**Question.** An Sb donor in Ge sits in a static field of 1 kV/cm. I treat it as a hydrogenic donor with an assumed isotropic effective mass of 0.2 free-electron masses. How fast does the bound electron tunnel into the conduction band, and where does the prefactor of the rate come from?

---

**Answer.** Let $m$ be the effective mass, $\varepsilon=\varepsilon_r\varepsilon_0$ the static permittivity, $e>0$ the elementary charge and $F$ the field inside the crystal. Define

$$a=\frac{4\pi\varepsilon\hbar^2}{me^2},\qquad H=\frac{e^2}{4\pi\varepsilon a},\qquad F_0=\frac{H}{ea}.$$

For $F\ll F_0$ the ground state ionises at the rate

$$\boxed{\,w=\frac{4H}{\hbar}\,\frac{F_0}{F}\,\exp\!\left(-\frac{2F_0}{3F}\right)}$$

The five problems below derive this leading term and then evaluate it. The premises are a parabolic band, a Coulomb core of charge $+e$, a static uniform field, and no phonons or other donors.

### Problem 1: Remove the material parameters

*Write the Hamiltonian in units of $a$ and $H$.*

**Solution.** Let the field point along $+z$, so that the electron has the potential energy $+eFz$ and escapes towards $z\to-\infty$. The definitions give $\hbar^2/(ma^2)=H$ and $eFa=H\,F/F_0$. With lengths in units of $a$ and energies in units of $H$,

$$h=-\tfrac12\nabla^2-\frac1r+fz,\qquad f=\frac{F}{F_0}.$$

The unit of time is $\hbar/H$. At $f=0$ the ground state is $\psi=e^{-r}/\sqrt\pi$ with $E=-\tfrac12$, so the binding energy is $H/2$.

### Problem 2: Separate the equation and find the state near the donor

*Use $\xi=r+z$ and $\eta=r-z$. Over what range of $\eta$ does the field leave the bound state unchanged to leading order?*

**Solution.** For a state without angular momentum about $z$,

$$\nabla^2=\frac{4}{\xi+\eta}\left[\partial_\xi(\xi\,\partial_\xi)+\partial_\eta(\eta\,\partial_\eta)\right].$$

Put $\psi=u(\xi)v(\eta)/\sqrt\pi$ and multiply the Schrödinger equation by $-(\xi+\eta)/2$. It separates into

$$(\xi u')'+\left(\beta_1+\tfrac{E\xi}{2}-\tfrac{f\xi^2}{4}\right)u=0,$$

$$(\eta v')'+\left(\beta_2+\tfrac{E\eta}{2}+\tfrac{f\eta^2}{4}\right)v=0,$$

with $\beta_1+\beta_2=1$. To first order in $f$, substitution confirms the solution

$$v=e^{-\eta/2}\left[1+f\left(\tfrac{\eta^2}{8}+\tfrac{\eta}{2}\right)\right],\qquad \beta_2=\tfrac12-\tfrac f2.$$

The function $u$ follows by replacing $\eta\to\xi$ and $f\to-f$, with $\beta_1=\tfrac12+\tfrac f2$. The two constants add up to 1 with $E=-\tfrac12$, so the energy has no first-order shift.

The bracket tends to 1 when $f\eta^2\to0$. A matching point $\eta_0$ with $1\ll\eta_0\ll f^{-1/2}$ therefore lies far out in the tail, while $v(\eta_0)\simeq e^{-\eta_0/2}$ still holds.

### Problem 3: Cross the barrier

*Continue $v$ from $\eta_0$ to the outgoing wave beyond the barrier.*

**Solution.** Setting $v=\chi/\sqrt\eta$ removes the first derivative:

$$\chi''+\left[\frac E2+\frac{\beta_2}{\eta}+\frac{1}{4\eta^2}+\frac{f\eta}{4}\right]\chi=0.$$

Under the barrier this reads $\chi''=\kappa^2\chi$ with

$$\kappa^2=\frac14-\frac{f\eta}{4}-\frac{1}{2\eta}.$$

Three terms have been dropped here. Their effects on the exponent $2S=2\int_{\eta_0}^{\eta_1}\kappa\,d\eta$, where $\eta_1$ is the outer zero of $\kappa$, are:

- $1/(4\eta^2)$ contributes at order $1/\eta_0$.
- The shift $-f/2$ of $\beta_2$ contributes at order $f\ln[1/(f\eta_0)]$.
- The energy shift, of order $f^2$, contributes at order $f$, because the barrier length is of order $1/f$.

All three vanish as $f\to0$ with $\eta_0\to\infty$ and $f\eta_0^2\to0$.

The Coulomb term $1/(2\eta)$ must stay. Expand $2S$ to first order in it. The moving endpoint adds nothing, since $\kappa(\eta_1)=0$, and the second-order remainder vanishes in the same limit:

$$2S\simeq\int_{\eta_0}^{1/f}\!\sqrt{1-f\eta}\;d\eta-\int_{\eta_0}^{1/f}\!\frac{d\eta}{\eta\sqrt{1-f\eta}}.$$

The first integral is

$$\frac{2}{3f}(1-f\eta_0)^{3/2}\simeq\frac{2}{3f}-\eta_0.$$

The second is

$$\ln\frac{1+\sqrt{1-f\eta_0}}{1-\sqrt{1-f\eta_0}}\simeq\ln\frac{4}{f\eta_0}.$$

Hence

$$e^{-2S}\simeq\frac{4}{f\eta_0}\,e^{\eta_0-2/(3f)}.$$

At the turning point the potential is linear to leading order. The outgoing solution there is the Airy combination $\mathrm{Bi}+i\,\mathrm{Ai}$, which joins the two semiclassical forms with unit factor. With $p^2=-\kappa^2$ beyond the barrier,

$$p\,|\chi|^2=\kappa(\eta_0)\,|\chi(\eta_0)|^2e^{-2S}.$$

Insert $\kappa(\eta_0)\simeq\tfrac12$ and $|\chi(\eta_0)|^2\simeq\eta_0e^{-\eta_0}$. The matching point cancels:

$$p\,|\chi|^2=\frac2f\,e^{-2/(3f)}.$$

### Problem 4: Turn the outgoing wave into a rate

*Integrate the probability current over a paraboloid $\eta=\text{const}$ beyond the barrier.*

**Solution.** The scale factors of the coordinates are

$$h_\xi=\tfrac12\sqrt{\tfrac{\xi+\eta}{\xi}},\qquad h_\eta=\tfrac12\sqrt{\tfrac{\xi+\eta}{\eta}},\qquad h_\varphi=\sqrt{\xi\eta}.$$

The current density normal to the surface is $\mathrm{Im}(\psi^*\partial_\eta\psi)/h_\eta$ and the area element is $h_\xi h_\varphi\,d\xi\,d\varphi$. Since $h_\xi h_\varphi/h_\eta=\eta$, the total flux is

$$2\pi\int_0^\infty\eta\,\mathrm{Im}(\psi^*\partial_\eta\psi)\,d\xi
=2p\,|\chi|^2\int_0^\infty e^{-\xi}d\xi=\frac4f\,e^{-2/(3f)}.$$

The probability inside the paraboloid is 1 to leading order, so this flux is the decay rate in units of $H/\hbar$. Restoring units gives the boxed formula.

**Numerical check.** Take $f$ = 0.00001 and $\eta_0$ = 40, and integrate $2\kappa$ numerically with its full Coulomb term. The flux divided by $(4/f)e^{-2/(3f)}$ is then 0.983. The limit derived above is 1.

### Problem 5: Sb in Ge

*Evaluate the rate at 1 kV/cm, and find how strongly it depends on the assumed mass.*

**Solution.** The model takes $\varepsilon_r$ = 16.2, the compiled static dielectric constant of Ge at 300 K (Ioffe Institute), and the assumed mass of 0.2 free-electron masses. Sb enters as a core of charge $+e$, with no short-range potential of its own.

| Quantity | Model value |
|---|---|
| $a$ | 4.29 nm |
| $H$ | 20.7 meV |
| Binding energy $H/2$ | 10.4 meV |
| $F_0$ | 48.4 kV/cm |
| $f=F/F_0$ | 0.0207 |
| Exponent $2F_0/(3F)$ | 32.3 |
| $w$ | 59.9 s⁻¹ |
| Mean lifetime $1/w$ | 16.7 ms |

The rate is the small-$f$ leading term evaluated at this $f$. It belongs to the isotropic model, because it rests on the assumed mass.

For the sensitivity, note that $H\propto m$ and $a\propto1/m$, so $F_0\propto m^2$. At fixed $F$ and $\varepsilon$,

$$\frac{d\ln w}{d\ln m}=3-\frac{4F_0}{3F},\qquad \frac{d\ln w}{d\ln F}=\frac{2F_0}{3F}-1.$$

Here the two slopes are −61.5 and 31.3. Raising the assumed mass from 0.2 to 0.21 free-electron masses multiplies the rate by 0.0424.

An electron with the assumed mass of 0.2 free-electron masses tunnels out faster than one with 0.21 at every field shown. The figure plots the leading-term rate $w$ against $F$ for both masses, with $\varepsilon_r$ fixed at 16.2. Both rates rise steeply with the field, and the ratio between them shrinks.

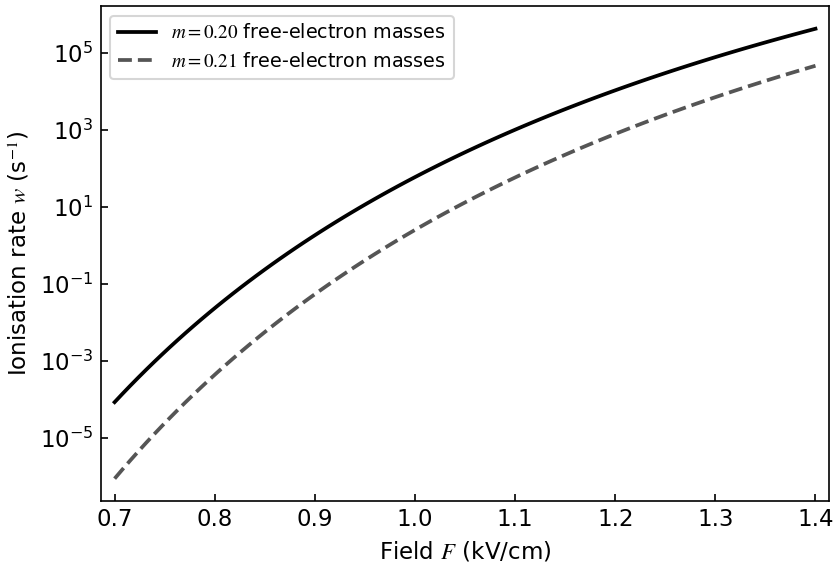

**So the model donor holds its electron for a mean time of 16.7 ms at 1 kV/cm.** The prefactor combines the Coulomb correction to the barrier, which supplies $4/(f\eta_0)$, with the amplitude of the bound state at the matching point.